\subsection*{Question: does a moving transconductance peak spoil the false threshold shift?}

At small drain bias $V_D$ I describe an n-channel transistor by
\begin{equation}
I=\frac{\beta V_D V}{1+\theta V},\qquad V=V_G-V_T .
\end{equation}
The tangent drawn at overdrive $V$ reaches $I=0$ at $V_X=V_T-\theta V^2$. My transistor has a lightly doped drain, and hot carriers have damaged it under the spacer. If the damage raises $\theta$ and leaves $V_T$ alone, I should read a false shift $-V^2\Delta\theta$. But that assumes both tangents touch at the same $V$. I draw mine at maximum transconductance, and that point moves when $\theta$ changes. How much does this matter?

\subsection*{Answer}

The peak does move, but its motion has no effect at first order in $\Delta\theta$. The first correction is quadratic and positive, so it makes the false lowering smaller.

\textbf{Where the assumption enters.} With $g=dI/dV_G=\beta V_D/(1+\theta V)^2$, the intercept is
\begin{equation}
V_X=V_G-\frac{I}{g}=V_T+V-V(1+\theta V)=V_T-\theta V^2 .
\end{equation}
Fixed $V$ enters when you subtract the intercepts before and after stress. You cannot repair this by putting a moving $V$ into $-\theta V^2$: your current law has $dg/dV<0$ at every $V>0$, so it contains no peak there. The turn-on of the channel has to be included.

\textbf{A law with a peak.} Replace $V$ in the current by the smooth function
\begin{equation}
q(V)=s\ln\left(1+e^{V/s}\right),\qquad p=\frac{dq}{dV}=\frac{1}{1+e^{-V/s}},\qquad s=\frac{nk_BT}{e},
\end{equation}
where $e$ in the last formula is the elementary charge and $n$ is the slope factor. Now $I=\beta V_Dq/(1+\theta q)$, and
\begin{equation}
V_X=V_T+V-\frac{q(1+\theta q)}{p}.
\end{equation}
At fixed $V$ this gives a shift $-(q^2/p)\Delta\theta$, which becomes your $-V^2\Delta\theta$ for $V\gg s$.

Setting $dg/dV=0$ gives the peak position $V_*$:
\begin{equation}
\frac{1}{\theta}=2s\,e^{V_*/s}-q(V_*).
\end{equation}
The right side rises steadily from zero to infinity, so each $\theta>0$ has one peak.

\textbf{Why the linear term survives.} Moving the point of contact changes the intercept by
\begin{equation}
\frac{\partial V_X}{\partial V}=\frac{I}{g^2}\,\frac{dg}{dV},
\end{equation}
which vanishes at the peak. Hence, along the moving peak,
\begin{equation}
\frac{dV_X}{d\theta}=-\frac{q^2}{p}.
\end{equation}

\textbf{The first correction.} Differentiate once more. The right side depends on $\theta$ through $V_*$ alone. The peak condition gives
\begin{equation}
\frac{dV_*}{d\theta}=-\frac{s}{\theta\,[1+\theta(q-sp)]},\qquad
\frac{d}{dV}\frac{q^2}{p}=2q-\frac{q^2}{s}e^{-V/s}=\frac{2q}{1+\theta q},
\end{equation}
where the last equality holds at the peak. Multiplying the two, with the minus sign of $-q^2/p$, and taking half the result as the Taylor coefficient, we get
\begin{equation}
\Delta V_X=-\frac{q^2}{p}\,\Delta\theta+\frac{q\,s\,(\Delta\theta)^2}{\theta\,(1+\theta q)\,[1+\theta(q-sp)]}+O\left((\Delta\theta)^3\right).
\end{equation}
Here $\theta$, $q$ and $p$ are the values at the peak before stress. For $V_*\gg s$ and $\theta V_*\ll1$, the correction divided by the linear term has magnitude $(s/V_*)(\Delta\theta/\theta)$.

\textbf{Size for the damaged drain.} Model the spacer damage as an added drain resistance $\Delta R$ that does not depend on gate voltage, with $V_T$, $\beta$ and $s$ unchanged. The channel then receives $V_D-I\Delta R$, so
\begin{equation}
I=\frac{\beta q\,(V_D-I\Delta R)}{1+\theta q}
\quad\Longrightarrow\quad
I=\frac{\beta V_Dq}{1+(\theta+\beta\Delta R)q},
\end{equation}
and $\Delta\theta=\beta\Delta R$.

Take 300 K and these assumed model parameters: $n=$ 1.3, $\theta=$ 0.3 V$^{-1}$ before stress, $\beta=$ 2 mA/V$^2$ and $\Delta R=$ 50 $\Omega$. Then $s=$ 33.6 mV and $\Delta\theta=$ 0.100 V$^{-1}$. Solving the peak condition before and after stress moves $V_*$ from 133 mV to 123 mV.

\begin{center}
\begin{tabular}{lr}
Contribution to the false shift & Magnitude (mV)\\
\hline
Linear term, downward & 1.81\\
Quadratic correction, upward & 0.139\\
Net lowering from the two terms & 1.67\\
Net lowering with both peaks solved in full & 1.69
\end{tabular}
\end{center}

The quadratic correction is 7.7\% of the linear term. Your simpler $V_*^2\Delta\theta$, with the peak before stress, gives 1.76 mV; its difference from the linear term in the table comes from the smooth turn-on.

The full lowering bends away below the linear term as the damage grows, while the two-term result follows it closely at small $\Delta R$ and then falls too low. The figure plots all three against the added drain resistance $\Delta R$, with $T=$ 300 K, $n=$ 1.3, $\beta=$ 2 mA/V$^2$ and the value before stress $\theta=$ 0.3 V$^{-1}$ held fixed.

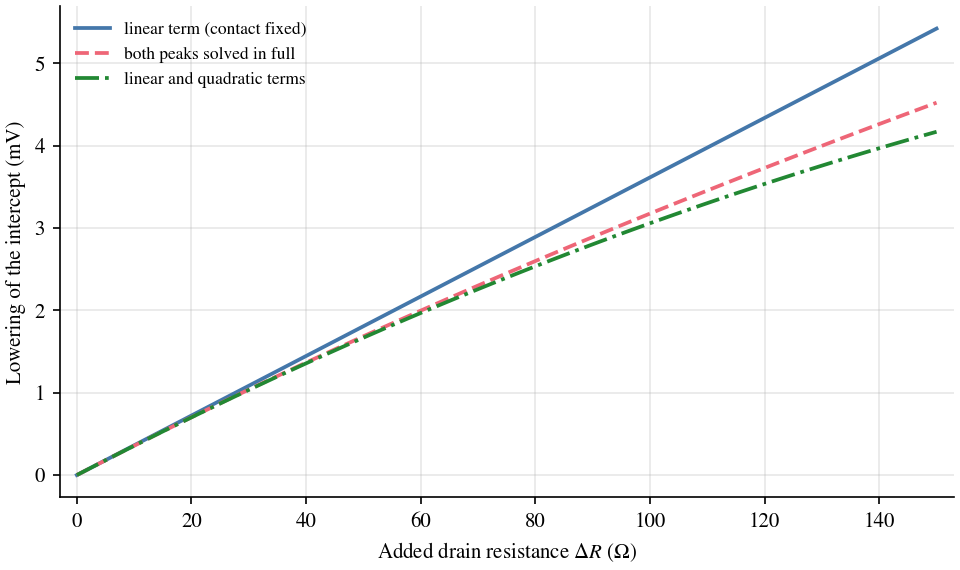

Putting the moving peak into $-\theta V^2$ would instead have produced a spurious linear term, cancelling 49\% of $V_*^2\Delta\theta$. The condition $dg/dV=0$ removes that term. So in this model you may keep the contact point fixed to first order in $\Delta\theta$, and use the quadratic term to estimate the effect of its motion.